# Spin-active fraction of amphoteric $P_b$ centres

## Statement

A $P_b$ centre is treated here as a dangling bond at the Si–SiO$_2$ interface that holds $N=0$, 1 or 2 electrons. It then carries the charge $+q$, 0 or $-q$, where $q$ is the elementary charge. With $\mathcal E_N$ the lowest energy of the centre holding $N$ electrons, the donor level (+/0) and the acceptor level (0/−) are

$$E_1=\mathcal E_1-\mathcal E_0,\qquad E_2=\mathcal E_2-\mathcal E_1 .$$

These definitions contain no degeneracy term. The levels and the Fermi level $E_F$ are electron energies on one common scale. The correlation energy is $U=E_2-E_1$, the midpoint is $E_m=(E_1+E_2)/2$, and $kT$ is the thermal energy.

The premises are:

1. The centres are identical and do not interact with one another.
2. Each centre is in equilibrium with an electron reservoir of Fermi level $E_F$ and temperature $T$.
3. The neutral state is one spin doublet, each charged state is one spin singlet, and the centre has no further states.

In zero magnetic field the fraction of centres that are neutral, and therefore paramagnetic, is

$$f=\frac{2}{2+\exp\dfrac{E_1-E_F}{kT}+\exp\dfrac{E_F-E_2}{kT}} . \tag{1}$$

For either sign of $U$, this fraction is greatest at $E_F=E_m$, where the mean charge vanishes and

$$f_{\max}=\frac{1}{1+e^{-U/2kT}} . \tag{2}$$

As a function of $E_F$, its full width at half maximum is

$$W=2kT\,\operatorname{arcosh}\!\left(2+e^{U/2kT}\right). \tag{3}$$

The sections below derive these results from a single orbital, compare them with a centre of arbitrary spectrum, and evaluate them for a model n-type interface in accumulation at 77 K.

## The one-orbital model

Two singlets and one doublet require a state space of dimension $1+2+1=4$. One orbital that can be occupied with either spin has this dimension, so no smaller model meets premise 3.

Let $c_\sigma^\dagger$ create an electron of spin $\sigma=\uparrow,\downarrow$ in the orbital, and let $n_\sigma=c_\sigma^\dagger c_\sigma$. The electron number is $\hat N=n_\uparrow+n_\downarrow$, and the spin component in units of $\hbar$ is $S_z=(n_\uparrow-n_\downarrow)/2$. In a field $B$ along $z$ the Hamiltonian is

$$H=\varepsilon\,\hat N+U\,n_\uparrow n_\downarrow+g\mu_B B\,S_z . \tag{4}$$

Here $\varepsilon$ is the orbital energy, $\mu_B$ the Bohr magneton and $g>0$ the spin $g$-factor. The magnetic moment along $z$ is $-g\mu_BS_z$.

Both $H$ and $\hat N$ are diagonal in the occupation basis. With $b=g\mu_BB/2kT$, the four states have the following grand-canonical weights $\exp[-(H-E_F\hat N)/kT]$.

| State | Charge | Energy at $B=0$ | Weight |
|---|---|---|---|
| empty | $+q$ | $0$ | $1$ |
| $\uparrow$ | $0$ | $\varepsilon$ | $e^{(E_F-\varepsilon)/kT}\,e^{-b}$ |
| $\downarrow$ | $0$ | $\varepsilon$ | $e^{(E_F-\varepsilon)/kT}\,e^{b}$ |
| $\uparrow\downarrow$ | $-q$ | $2\varepsilon+U$ | $e^{(2E_F-2\varepsilon-U)/kT}$ |

The energy differences give $E_1=\varepsilon$ and $E_2=\varepsilon+U$. The parameter $U$ of Eq. (4) is thus the correlation energy defined above, and the two parameters $\varepsilon$ and $U$ can represent any pair of levels.

## Proof

### Occupation probabilities

At $B=0$ the sum of the four weights is the grand partition function

$$\Xi=1+2e^{(E_F-E_1)/kT}+e^{(2E_F-E_1-E_2)/kT} .$$

The three terms belong to the positive, neutral and negative centre. Multiplying each by $e^{(E_1-E_F)/kT}$ leaves their ratios unchanged and turns them into $w_+$, 2 and $w_-$, with

$$w_+=e^{(E_1-E_F)/kT},\qquad w_-=e^{(E_F-E_2)/kT}.$$

The probabilities of the three charge states are therefore

$$p_+=\frac{w_+}{D},\qquad f=\frac{2}{D},\qquad p_-=\frac{w_-}{D},\qquad D=2+w_++w_- . \tag{5}$$

By premise 1 these probabilities are also the mean fractions in an ensemble of centres. The middle expression is Eq. (1).

The spin degeneracy displaces the points of equal population from the levels. The equality $p_+=f$ requires $w_+=2$, that is $E_F=E_1-kT\ln2$. Likewise $p_-=f$ at $E_F=E_2+kT\ln2$.

### The neutral fraction is the spin-active fraction

The operator $P=n_\uparrow+n_\downarrow-2n_\uparrow n_\downarrow$ equals 1 on the singly occupied states and 0 on the other two, so $\langle P\rangle=f$. With $S_+=c_\uparrow^\dagger c_\downarrow$ and $S_-=S_+^\dagger$, the anticommutation rules give

$$S_+S_-=n_\uparrow(1-n_\downarrow),\qquad S_-S_+=n_\downarrow(1-n_\uparrow),\qquad S_z^2=\tfrac14P .$$

It follows that

$$\mathbf S^2=S_z^2+\tfrac12\left(S_+S_-+S_-S_+\right)=\tfrac34P,\qquad \langle\mathbf S^2\rangle=\tfrac34 f .$$

The same fraction sets the magnetic response. In a field, the weights of the table give the mean moment per centre

$$m=\frac{g\mu_B}{2}\,\frac{2\sinh b}{2\cosh b+w_++w_-} .$$

Differentiation at fixed $E_F$ and $T$ yields

$$\left.\frac{\partial m}{\partial B}\right|_{B=0}=f\,\frac{(g\mu_B)^2}{4kT} . \tag{6}$$

This is the Curie law of a spin $\tfrac12$ multiplied by $f$. An interface with $N_s$ centres per unit area therefore has the linear response of $fN_s$ free spins per unit area.

### Maximum and width

Put $x=(E_F-E_m)/kT$ and $A=e^{U/2kT}$. Then $w_\pm=e^{\mp x}/A$, and Eq. (5) gives for the neutral fraction and the mean charge $Q=q(p_+-p_-)$

$$f=\frac{A}{A+\cosh x},\qquad \frac{Q}{q}=-\frac{\sinh x}{A+\cosh x} . \tag{7}$$

The function $\cosh x$ is even and increases with $|x|$. Hence $f$ is symmetric about $E_m$ and decreases monotonically on both sides. At $x=0$ the charge vanishes and $f=A/(A+1)$, which is Eq. (2).

Half the maximum is reached where $A+\cosh x=2(A+1)$, or $\cosh x=A+2$. The two roots are separated by $2\operatorname{arcosh}(A+2)$, which proves Eq. (3).

Three cases follow from these formulas.

- For $U>0$ the maximum exceeds $\tfrac12$. As $U/kT\to\infty$ it tends to 1, and $\operatorname{arcosh}z\to\ln 2z$ gives $W\to U+2kT\ln2$. This is the distance between the two points of equal population.
- For $U=0$ the partition function is $\Xi=\left[1+e^{(E_F-\varepsilon)/kT}\right]^2$, so the two spin states fill independently. Then $f=2n_F(1-n_F)$, with the Fermi function $n_F=1/\left[1+e^{(\varepsilon-E_F)/kT}\right]$, and the maximum is $\tfrac12$.
- For $U<0$ the maximum is below $\tfrac12$. As $U/kT\to-\infty$ it vanishes like $e^{-|U|/2kT}$, and $W\to2kT\operatorname{arcosh}2$.

## Comparison with a centre of arbitrary spectrum

Keep premises 1 and 2, but let each of the three charge states have any number of internal states $i$, with energies $\mathcal E_{N,i}\ge\mathcal E_N$. The neutral states are still spin doublets and the charged states spin singlets. Define the internal partition functions, taken to be finite, by

$$\zeta_N=\sum_i e^{-(\mathcal E_{N,i}-\mathcal E_N)/kT},$$

where each spin component is counted separately. The weight of charge state $N$ is $\zeta_N\,e^{(NE_F-\mathcal E_N)/kT}$, and the normalisation used for Eq. (5) now gives

$$f=\frac{\zeta_1}{\zeta_1+\zeta_0\,w_++\zeta_2\,w_-} . \tag{8}$$

Premise 3 means $(\zeta_0,\zeta_1,\zeta_2)=(1,2,1)$, for which Eq. (8) is Eq. (1). No wavefunction enters this result. Every centre that obeys the three premises therefore has the same occupation probabilities as the one-orbital model with $\varepsilon=E_1$ and $U=E_2-E_1$. A factor common to all three $\zeta_N$, such as that of a vibration with the same frequency in each charge state, cancels.

For other values of $\zeta_N$, Eq. (8) takes the form of Eq. (1) when the levels are replaced by

$$E_1^*=E_1+kT\ln\frac{2\zeta_0}{\zeta_1},\qquad E_2^*=E_2-kT\ln\frac{2\zeta_2}{\zeta_1} .$$

The maximum then lies at

$$E_F=\frac{E_1^*+E_2^*}{2}=E_m+\frac{kT}{2}\ln\frac{\zeta_0}{\zeta_2} . \tag{9}$$

The degeneracy of the neutral state affects the height of the maximum but not its position. The maximum is at $E_m$ when the two charged states have equal internal partition functions.

The coincidence of the maximum with zero mean charge holds for any $\zeta_N$. The logarithm of the neutral weight has the slope $1/kT$ with respect to $E_F$, and $\ln\Xi$ has the slope $\langle N\rangle/kT$. Therefore

$$kT\,\frac{\partial\ln f}{\partial E_F}=1-\langle N\rangle=\frac{Q}{q},\qquad (kT)^2\,\frac{\partial^2\ln f}{\partial E_F^2}=-\left(\langle N^2\rangle-\langle N\rangle^2\right)<0 . \tag{10}$$

Thus $\ln f$ is strictly concave, and its single maximum is at $Q=0$. Equation (7) is the one-orbital case of this relation.

## An n-type interface in accumulation at 77 K

### Parameters and Fermi level

All material parameters in the following table are assumed, and the results are those of this model interface. Energies at the interface are measured from the valence-band edge there. The thermal energy is 6.64 meV.

| Assumed parameter | Value |
|---|---|
| Band gap $E_g$ | 1.15 eV |
| Donor level $E_1$ of the centre | 0.25 eV |
| Acceptor level $E_2$ of the centre | 0.85 eV |
| Areal density $N_s$ of centres | 10¹² cm$^{-2}$ |
| Bulk dopant density $N_D$ | 10¹⁶ cm$^{-3}$ |
| Dopant binding energy $\Delta_D$ | 45 meV |
| Conduction-band effective density of states $N_c$ at this temperature | 4 × 10¹⁸ cm$^{-3}$ |

In the bulk, take Boltzmann statistics for the conduction electrons, a degeneracy of 2 for the occupied dopant, and no holes or compensating acceptors. If the Fermi level lies a distance $\delta$ below the bulk conduction-band edge, the electron density is $n=N_ce^{-\delta/kT}$. Neutrality equates $n$ to the density of ionised dopants:

$$n=\frac{N_D}{1+n/n_*},\qquad n_*=\frac{N_c}{2}\,e^{-\Delta_D/kT}.$$

The positive root is

$$n=\frac{n_*}{2}\left(\sqrt{1+\frac{4N_D}{n_*}}-1\right).$$

It gives an electron density of 3.76 × 10¹⁵ cm$^{-3}$, so that $\delta=kT\ln(N_c/n)$ is 46.2 meV.

Let $\psi$ be the electrostatic potential at the interface relative to the bulk, so that $\psi=0$ is flat band and $\psi>0$ is accumulation. The band edges and both levels of the centre are taken to shift rigidly by $-q\psi$, while equilibrium keeps the Fermi level uniform. On the interface energy scale,

$$E_F=E_g-\delta+q\psi . \tag{11}$$

### Populations

Equations (5) and (11) give the following equilibrium values.

| Condition | $\psi$ (mV) | $E_F$ (eV) | $p_+$ | $f$ | $p_-$ |
|---|---|---|---|---|---|
| $E_F=E_1$ | -854 | 0.250 | 0.333 | 0.667 | 1.79 × 10⁻⁴⁰ |
| $E_F=E_m$ | -554 | 0.550 | 1.16 × 10⁻²⁰ | 1 | 1.16 × 10⁻²⁰ |
| $E_F=E_2$ | -254 | 0.850 | 1.79 × 10⁻⁴⁰ | 0.667 | 0.333 |
| flat band | 0 | 1.104 | 3.25 × 10⁻⁷³ | 4.92 × 10⁻¹⁷ | 1 |
| accumulation | 10 | 1.114 | 1.59 × 10⁻⁷⁴ | 1.09 × 10⁻¹⁷ | 1 |
| accumulation | 20 | 1.124 | 7.82 × 10⁻⁷⁶ | 2.42 × 10⁻¹⁸ | 1 |
| accumulation | 40 | 1.144 | 1.88 × 10⁻⁷⁸ | 1.19 × 10⁻¹⁹ | 1 |

The correlation energy is 600 meV. At the maximum, the fraction of centres without spin is $1-f_{\max}=1/(1+A)$, which is 2.31 × 10⁻²⁰. The width $W$ is 609.2 meV and exceeds $U$ by 9.20 meV, in agreement with the limit $2kT\ln2$.

The spin-active fraction $f$ of Eq. (7) is plotted against $E_F-E_m$ at 77 K for the smaller, assumed correlation energies $U$ of −20, 0, 20 and 100 meV. Every curve is symmetric about its maximum at $E_F=E_m$, which lies below $\tfrac12$ for $U<0$ and equals $\tfrac12$ for $U=0$. As $U$ grows beyond $kT$, the peak broadens into a plateau near $f=1$ whose width approaches $U+2kT\ln2$.

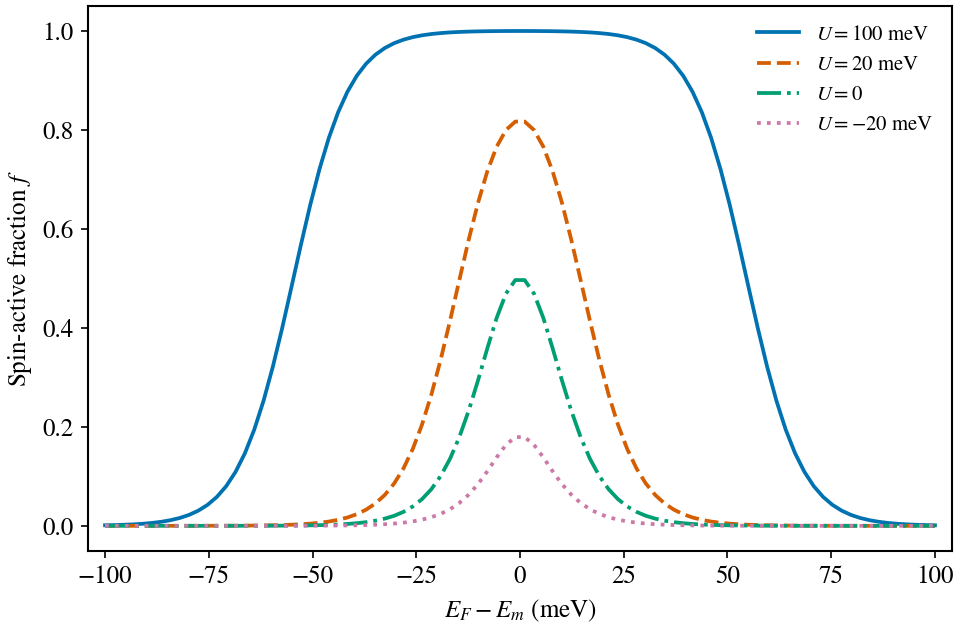

To show the dependence on the correlation energy, the next table evaluates Eqs. (2) and (3) at the same temperature for other assumed values of $U$.

| $U$ (meV) | $f_{\max}$ | $W$ (meV) |
|---|---|---|
| −20 | 0.1814 | 19.1 |
| 0 | 0.5000 | 23.4 |
| 20 | 0.8186 | 34.0 |
| 100 | 0.9995 | 109.2 |

### Spin count in accumulation

With $y=(E_F-E_2)/kT$, Eq. (1) can be written

$$f=\frac{2e^{-y}}{1+r},\qquad r=2e^{-y}+e^{-2y-U/kT} . \tag{12}$$

At flat band $y$ is 38.2 and $r$ is 4.92 × 10⁻¹⁷. Both terms of $r$ decrease as $\psi$ grows. Throughout accumulation, therefore, the expression

$$f\simeq2\exp\!\left(-\frac{E_g-\delta-E_2+q\psi}{kT}\right) \tag{13}$$

holds with a relative error no larger than the flat-band value of $r$. The donor level has dropped out of it. The fraction falls tenfold for each increase of $\psi$ by $(kT/q)\ln10$, which is 15.3 mV. This is the slope that Eq. (10) gives for a centre of mean charge $-q$.

The mean spin density $fN_s$ is 4.92 × 10⁻⁵ cm$^{-2}$ at flat band and 1.19 × 10⁻⁷ cm$^{-2}$ at a band bending of 40 mV. In the latter state the centres carry a charge of −1.00 × 10¹² elementary charges per cm$^2$. They contribute their full negative charge to the interface, while their Curie response, Eq. (6), is reduced by the factor $f$.

Equation (8) shows how this result depends on premise 3. If the negative state consisted of two degenerate singlets, so that $\zeta_2=2$, the fraction in accumulation would be halved. By Eq. (9) the maximum would move down by 2.30 meV.

Equation (1) also limits the acceptor levels for which centres can remain spin-active in accumulation. Since $f<2/(2+e^{y})$, a fraction of at least $\tfrac12$ requires $y<\ln2$, or

$$E_g-E_2<\delta+kT\ln2-q\psi .$$

For $\psi\ge0$ the acceptor level must therefore lie less than 50.8 meV below the conduction-band edge. In the model it lies 300 meV below that edge, so the condition fails at every accumulation bias. The equilibrium spin count reaches half its maximum when the bands are bent the opposite way, to a potential $\psi$ of −249 mV, and it reaches the maximum at −554 mV.